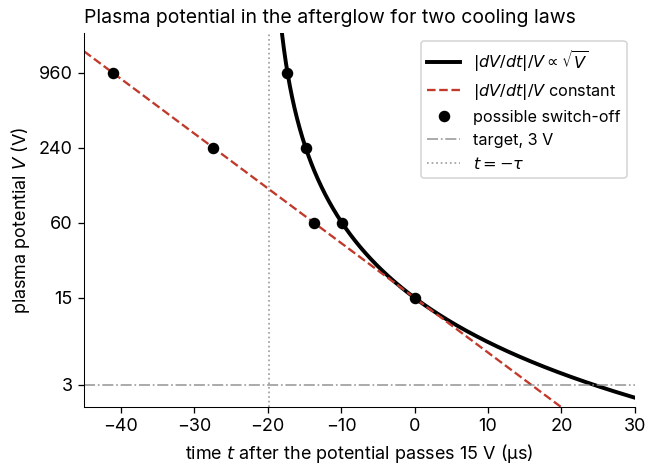

Follow the dots up the black curve. Each starts the afterglow at four times the voltage of the one below, yet the extra waiting time keeps shrinking. On the red line the steps stay equal.

The black curve is a model: only wall losses cool the electrons, which stay Maxwellian, and the ions fall to the wall without collisions. Electrons can leave only as fast as the ions, whose exit speed goes as $\sqrt{T}$, with $T$ the electron temperature. Each escaping electron carries off energy proportional to $T$, so the fractional cooling rate also goes as $\sqrt{T}$. Since $V\propto T$ here, four times the voltage means twice the rate, and the next factor of four should take half as long.

Quick test: the step from 60 down to 15 V takes about 10 µs. Halving from there,

$$10+5+2.5+\dots=\frac{10}{1-\tfrac12}=20\ \text{µs}.$$

Count that back from $t=0$: it lands on the dotted line. So that wall exists because infinitely many quarterings fit into a finite time. With the red law the same sum diverges.

Now add the stretch from $t=0$ to where the black curve meets the target line. In this chamber, with these ions, no starting voltage, however high, makes the model wait longer than about 44 µs for 3 V.